# Hole injection from a cylindrical channel: what moves the exponent?

**Lecturer:** Take a cylindrical channel of radius $R$ inside a tunnel oxide of thickness $d$. During erase the channel is positive with respect to its surroundings, and holes tunnel outward through a barrier of height $\phi=$ 4.5 eV. For this model cell I assume $R=$ 20 nm, $d=$ 6 nm, a field of magnitude $E=$ 1.2 V/nm at the channel surface, and a hole mass in the oxide of $m=$ 0.4 $m_e$. The oxide is uniform and free of charge, and image forces are left out.

Now make one change at a time, starting from this cell each time:

- (a) halve $R$ at fixed surface field;
- (b) multiply the surface field by 1.05 at fixed $R$;
- (c) halve $R$ at fixed oxide voltage and thickness;
- (d) reverse the polarity, so that holes start at the outer wall of the oxide and move inward, with the same barrier height and the same field at the emitting surface.

Does the tunnelling exponent rise or fall, and by how much?

**Student:** The planar exponent is $B/E$, and you have given me $E$. Why should the radius matter at all?

**Lecturer:** Because the hole crosses the oxide beyond the surface, where the field is different. By Gauss's law it is $ER/r$. With $q>0$ the elementary charge, the hole's potential energy minus its total energy is

$$U(r)=\phi-qER\ln\frac rR ,\qquad r_t=R\,e^{s},\qquad s=\frac{\phi}{qER},$$

where $r_t$ is the turning point, $U(r_t)=0$. I use one-dimensional WKB for the radial motion, with tunnelling factor $T=e^{-G}$ and

$$G=\frac2\hbar\int_R^{r_t}\sqrt{2mU(r)}\,dr .$$

Substitute $r=Re^{st}$. Then $U=\phi(1-t)$ and $dr=Rs\,e^{st}dt$, with $Rs=\phi/(qE)$, so

$$G=\frac BE\,F(s),\qquad B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3q\hbar},\qquad F(s)=\frac32\int_0^1\sqrt{1-t}\;e^{st}\,dt .$$

Expanding the exponential gives

$$F(s)=1+\frac{2s}{5}+\frac{4s^2}{35}+\dots,\qquad G=\frac BE\left[1+\frac{2\phi}{5qER}+\dots\right].$$

The 2/5 is the mean of $t$ under the weight $\sqrt{1-t}$. Every coefficient is positive, so at equal surface field $G$ exceeds the planar $B/E$.

**Student:** And the current is then lower?

**Lecturer:** Yes, if the current density at the emitting surface is a prefactor times $T$ and the prefactor is the same in both cases. I keep that premise in every comparison. For our cell $s=$ 0.188, $B/E=$ 34.4 and $G=$ 37.1.

## (a) Half the radius, same surface field

**Student:** A thinner cylinder concentrates the field. So $G$ falls.

**Lecturer:** The concentration you mean raises the surface field, and (a) holds that fixed. What is left?

**Student:** The field $ER/r$ drops faster with distance from the surface. The barrier stays higher at each depth and ends farther out. So $G$ rises.

**Lecturer:** Now the size. The first correction is proportional to $1/R$, so it doubles. That adds $(B/E)(2s/5)=$ 2.58 to the exponent.

**Student:** The full integral $F$ gives a rise of 3.04, which is more.

**Lecturer:** It has to be more, because the omitted terms are positive and grow with $s$. The tunnelling factor falls to 0.048 of its former value.

## (b) A stronger surface field, same radius

**Student:** This one is just the planar rule: $G$ is divided by 1.05.

**Lecturer:** The sign is right, but the size is not. How does the correction term depend on $E$?

**Student:** It is $2B\phi/(5qRE^2)$, so it falls as $1/E^2$. A stronger field also brings the turning point closer, where the field has decayed less. The drop in $G$ must then be larger than in the planar case.

**Lecturer:** The planar exponent drops by 1.64. The two-term formula gives a drop of 1.88 for the cylinder, and the full integral gives 1.90. So $T$ grows by a factor of 6.7, against 5.1 for the planar barrier.

## (c) Half the radius, same voltage

**Student:** Here my field concentration returns. But (a) showed that curvature raises $G$. Why couldn't that win?

**Lecturer:** Compare the fields at depth $x$ below the oxide's inner surface. For radius $R$ the field is proportional to $1/(R+x)$, and for $R/2$ to $1/(R/2+x)$. Both integrate to the same voltage $V$ over the thickness $d$. The ratio of the second field to the first falls steadily with $x$.

**Student:** Then they cross once, and the thinner cylinder has the stronger field on the inner side of the crossing.

**Lecturer:** So its accumulated voltage drop is larger at every depth between the two surfaces. The barrier is lower at each of those depths, and $G$ falls whenever $qV>\phi$, which puts the turning point inside the oxide. The surface field follows from

$$V=ER\ln\!\left(1+\frac dR\right).$$

**Student:** For our cell $V=$ 6.30 V. Halving $R$ raises the surface field to 1.34 V/nm. The term $B/E$ falls by 3.58, while the curvature part of $G$ grows by 1.84. The net change is a fall of 1.74, and $T$ grows by a factor of 5.7.

**Lecturer:** The two-term formula would have given a fall of 2.03. So the same halving of the radius has opposite signs in (a) and (c). You must say what is held fixed.

The plot below shows the full $G$ for outward emission against $R$, once at a fixed surface field of 1.2 V/nm and once at a fixed oxide voltage of 6.30 V, with $\phi=$ 4.5 eV, $d=$ 6 nm and $m=$ 0.4 $m_e$ throughout. The curves cross at the radius of our cell; toward smaller $R$ the exponent rises at fixed field and falls at fixed voltage.

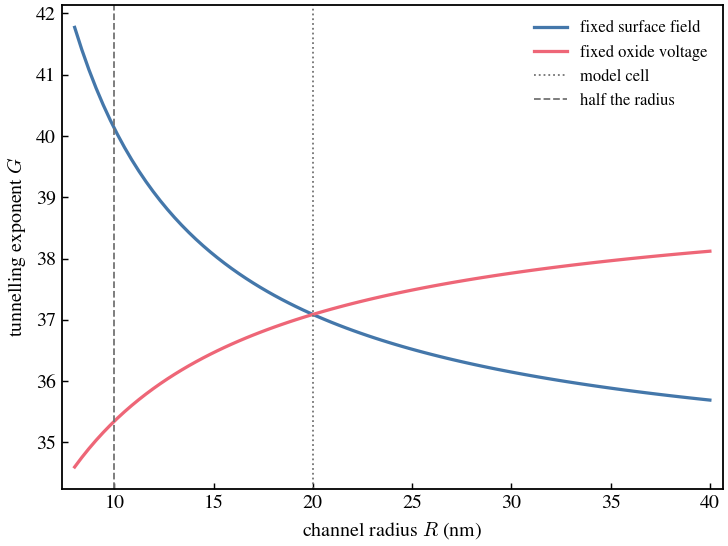

**Student:** Does the offset also stay partial if I compare our original cylinder with a flat oxide?

**Lecturer:** At the same $V$ and $d$, yes. The flat field is uniform and the cylinder's falls with depth, so the crossing argument applies again. Relative to the flat oxide, the higher surface field alone lowers the exponent by 4.93, and the logarithmic shape gives back 2.72.

## (d) Emission inward from the outer wall

**Student:** Same barrier height, same surface field, still a cylinder. I expect the same kind of penalty.

**Lecturer:** Follow the field along the hole's path.

**Student:** The hole starts at $R_o=R+d$ and moves to smaller $r$, where the field $ER_o/r$ is stronger. The barrier drops faster than a planar one. So the correction changes sign.

**Lecturer:** With $r=R_oe^{-s_ot}$ and $s_o=\phi/(qER_o)$, the same steps give

$$G_{\rm in}=\frac BE\,F(-s_o)=\frac BE\left[1-\frac{2\phi}{5qER_o}+\dots\right].$$

Relative to outward emission, the two-term change is $-(B/E)\,\tfrac25(s+s_o)$, a fall of 4.56.

**Student:** The full integrals give a fall of 4.63, from 37.1 to 32.5. That puts $G_{\rm in}$ below the planar 34.4, and $T$ is larger than for outward emission by a factor of 100.

**Lecturer:** So the sign of the curvature term follows from whether the field weakens or strengthens along the path, and its size relative to $B/E$ from $\phi/(qE)$ divided by the radius of the emitting surface.